# Inverting the Rose equation: a wrong embedding function and its repair

**The first derivation on this page is wrong.** It continues the cubic tail of the host density beyond the cutoff, where that cubic rises again, and inverts it there. This gives a negative (100) surface energy for a model of Pd. The mended derivation leads to Johnson's analytic embedding function.

## Model and conventions

The embedded-atom energy of a static set of atoms is

$$E_{\rm tot}=\sum_i F_i+\frac12\sum_i\sum_{j\ne i}\phi(r_{ij}),\qquad \rho_i=\sum_{j\ne i}f(r_{ij}),$$

where $\phi$ is the pair potential and the embedding energy $F_i$ depends on the host density $\rho_i$. Take an fcc crystal with nearest-neighbour distance $r$, equilibrium distance $r_e$ and strain $x=r/r_e-1$. With twelve neighbours in range, the equilibrium density is $\rho_e=12f(r_e)$. We write $F$ as a function of $y=\rho/\rho_e$, so the energy per atom is $F(y)+6\phi$.

This energy is to match the Rose equation,

$$E_R(x)=-E_c(1+a)e^{-a},\qquad a=\alpha x,\qquad \alpha^2=\frac{9B\Omega}{E_c}.\tag{1}$$

Here $E_c>0$ is the cohesive energy and $\Omega=r_e^3/\sqrt2$ is the equilibrium volume per atom. With $V=\Omega(1+x)^3$, this choice of $\alpha$ makes $V\,d^2E_R/dV^2$ at $x=0$ equal to the bulk modulus $B$.

The density and pair functions are $f=f_e\,g_\beta(x)$ and $\phi=\phi_e\,g_\gamma(x)$, exponentials with a cubic tail:

$$g_k(x)=\begin{cases}e^{-kx}, & x\le x_s,\\ e^{-kx_s}(1-t)^2\,[1+(2-k\Delta)t], & x_s<x\le x_c,\\ 0, & x>x_c,\end{cases}\tag{2}$$

with $\Delta=x_c-x_s$ and $t=(x-x_s)/\Delta$. The cubic joins the exponential in value and slope at $x_s$, and reaches zero with zero slope at the cutoff $x_c$. Second neighbours, at $\sqrt2\,r$, stay beyond the cutoff for $x>x_{\min}=(1+x_c)/\sqrt2-1$. In that range the uniform crystal has $y=g_\beta(x)$.

### Parameters for Pd

The compiled room-temperature values listed by Blaschke are $C_{11}$ = 227.1 GPa and $C_{12}$ = 176.04 GPa. We use $B=(C_{11}+2C_{12})/3$ = 193.1 GPa as the modulus of the static crystal. The remaining parameters are assumed, so the results belong to this model of Pd:

- assumed scales: $r_e$ = 2.75 Å, $E_c$ = 3.9 eV, $\phi_e$ = 0.5 eV;
- assumed exponents: $\beta$ = 5, $\gamma$ = 8;
- assumed tail: $x_s$ = 0.2, $x_c$ = 0.3.

They give $\Omega$ = 14.7 Å³, $\alpha$ = 6.39 and $x_{\min}$ = −0.0808.

### The (100) surface

Keep all atoms at their bulk positions. An atom in the top layer has four neighbours in its plane and four below, so $y=8/12=2/3$; deeper atoms keep all twelve. Subtracting the bulk energy $F(1)+6\phi_e$ from the top-layer energy $F(2/3)+4\phi_e$ gives the excess per surface atom and the surface energy:

$$\varepsilon_s=F(2/3)-F(1)-2\phi_e,\qquad \sigma=\frac{\varepsilon_s}{r_e^2},\tag{3}$$

where $r_e^2$ is the area per surface atom.

## The wrong attempt

**Step 1.** Equate the energy per atom to the Rose energy:

$$F\big(y(x)\big)=W(x),\qquad W(x)\equiv E_R(x)-6\phi_e\,g_\gamma(x).\tag{4}$$

**Step 2.** The Rose energy is still −1.67 eV at the cutoff, so run the inversion out to $x=1/2$, using the cubics for every $x>x_s$. Treat $y(x)$ as one-to-one on this range: for each $y$, search inward from the expanded end and accept the first root.

**Step 3.** Evaluate $W$ at that root and call the result $F_w(y)$.

| $y$ | root $x$ | $E_R$ (eV) | $6\phi$ (eV) | $F_w$ (eV), wrong |
|---|---|---|---|---|
| 2/3 | 0.371 | -1.225 | 0.940 | -2.165 |
| 1 | 0.385 | -1.152 | 1.404 | -2.556 |

**Step 4.** Insert these values in Eq. (3). The **wrong answer** is $\varepsilon_s$ = −0.608 eV, or $\sigma$ = −1.29 J/m².

## The symptom

The surface energy is negative: this crystal would lower its energy by cleaving. Two further checks place the fault in the inversion.

- **The roots run the wrong way.** The higher density, $y=1$, comes with the larger spacing, and its root is not $x=0$, although $y(0)=1$ by definition.
- **The equilibrium crystal misses its target.** At $x=0$ the energy per atom is $F_w(1)+6\phi_e$ = 0.444 eV, whereas Eq. (1) requires −3.90 eV.

Substituting the accepted roots back into Eq. (4) reveals nothing, because $F_w$ was defined by that equation at those roots. A useful check starts from a spacing, computes its density and then looks up $F$.

## The faulty line

The fault is in Step 2, in continuing the cubics beyond the cutoff and treating the resulting $y(x)$ as one-to-one. With $m=\beta\Delta$, the cubic in Eq. (2) has slope

$$\frac{dy}{dx}=-\frac{e^{-\beta x_s}}{\Delta}\,(1-t)\,[m+3(2-m)t].\tag{5}$$

Our model has $m$ = 0.50, which is below 2, so the square bracket is positive for all $t\ge0$. The slope therefore changes sign at $t=1$. The density falls to zero at the cutoff, and the continued cubic rises again beyond it.

On the continued curve, each of the two densities thus has an inner root $x_{\rm in}<x_c$ and an outer root $x_{\rm out}>x_c$. The inward search meets the outer root first, at a spacing where the potential of Eq. (2) has no interaction at all.

The strain $x$ is varied in the plot of the host density below, with $\beta$ = 5, $x_s$ = 0.2 and $x_c$ = 0.3 held fixed. Up to the cutoff the two curves coincide, passing through $y=1$ at $x=0$ and $y=2/3$ at $x$ = 0.0811. Beyond it Eq. (2) stays at zero, while the continued cubic climbs back through $y=2/3$ at $x$ = 0.371 and $y=1$ at $x$ = 0.385, the two roots accepted in the wrong attempt.

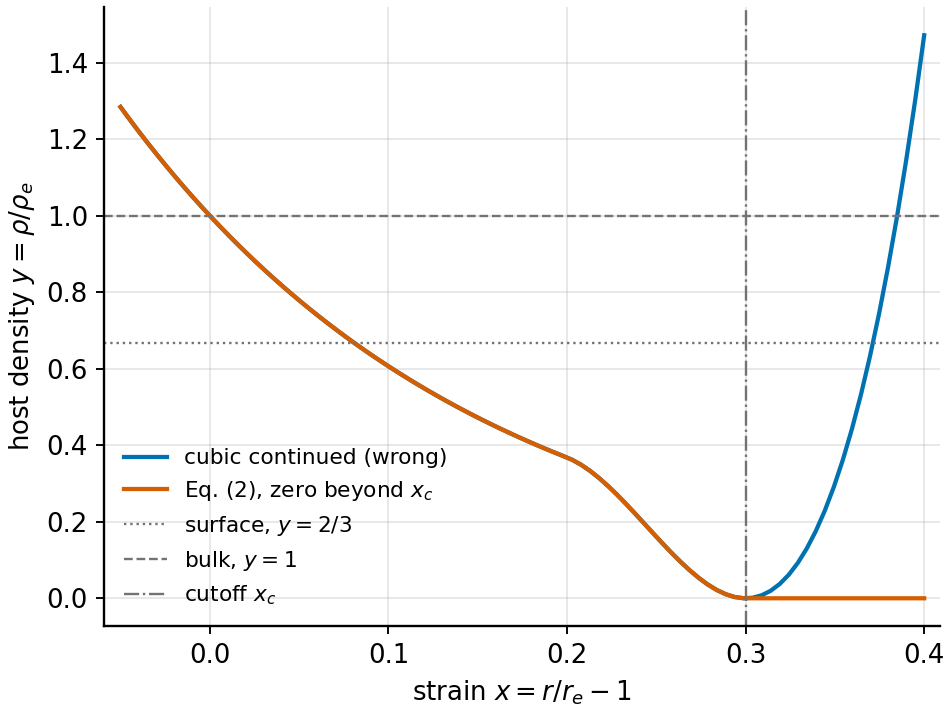

A single-valued $F$ can satisfy Eq. (4) at both roots if and only if $W(x_{\rm in})=W(x_{\rm out})$. At $y=2/3$ these values are −5.09 eV and −2.16 eV, so no embedding function matches the Rose curve on both branches.

## The mended derivation

**Restrict the range first.** The bracket in Eq. (5) is linear in $t$, equal to $m$ at $t=0$ and to $6-2m$ at $t=1$. For $0<m\le3$ the density therefore falls strictly throughout $x_{\min}<x<x_c$, and the inverse is unique there. For $m>3$ a turning point lies inside the cutoff, at $t=m/[3(m-2)]$, so stopping at $x_c$ would not suffice. Our model meets the condition $m\le3$.

**Invert on the exponential part.** For $x\le x_s$ we have $y=e^{-\beta x}$, and hence

$$x=-\frac{\ln y}{\beta},\qquad a=-\frac{\alpha}{\beta}\ln y,\qquad e^{-a}=y^{\alpha/\beta},\qquad \phi=\phi_e\,y^{\gamma/\beta}.$$

Substitution in Eq. (4) gives Johnson's embedding function:

$$\boxed{F(y)=-E_c\left[1-\frac{\alpha}{\beta}\ln y\right]y^{\alpha/\beta}-6\phi_e\,y^{\gamma/\beta}}\tag{6}$$

The premises are a static fcc crystal, nearest-neighbour interactions and exponential $f$ and $\phi$. They hold for $x_{\min}<x\le x_s$, which corresponds to $y$ between 0.368 and 1.50. Both $y=2/3$ and $y=1$ lie in this interval.

**Check the crystal.** Putting $y=e^{-\beta x}$ in Eq. (6) and adding $6\phi_e e^{-\gamma x}$ returns Eq. (1) throughout the interval. In particular $F(1)+6\phi_e=-E_c$, the pressure vanishes at $r_e$, and the bulk modulus is $B$.

**Evaluate the surface.** The density $8/12$ is that of a crystal stretched to $x_{\rm in}=\ln(3/2)/\beta$ = 0.0811, where $a_*=\alpha x_{\rm in}$ = 0.519. Equations (3) and (6) give

$$\varepsilon_s=E_c\left[1-(1+a_*)e^{-a_*}\right]+\phi_e\left[4-6\left(\tfrac23\right)^{\gamma/\beta}\right].\tag{7}$$

The first bracket is positive because $e^{a_*}>1+a_*$. The second is non-negative for $\gamma\ge\beta$. With $\phi_e>0$ and $\gamma\ge\beta$, as here, the surface energy must be positive, which rules out the answer of Step 4.

## Size of the error

| Quantity | Wrong | Mended | Wrong minus mended |
|---|---|---|---|
| $F(8/12)$ (eV) | -2.165 | -5.094 | 2.929 |
| $F(1)$ (eV) | -2.556 | -6.900 | 4.344 |
| $\varepsilon_s$ (eV) | -0.608 | 0.806 | -1.414 |
| $\sigma$ (J/m²) | -1.29 | 1.71 | -3.00 |

At the (100) surface density the wrong embedding energy is too high by 2.93 eV. Of this, 2.30 eV comes from reading the Rose energy at the outer root, and 0.63 eV from reading the pair term there.

By Eq. (3), the error in $\varepsilon_s$ is the error in $F(8/12)$ minus the error in $F(1)$. Shifting $F_w$ by a constant to restore the cohesive energy would therefore leave it unchanged. The error in $F(1)$ is the larger of the two, so the model's surface energy comes out too low by 3.00 J/m², which is 1.75 times its correct value and reverses its sign.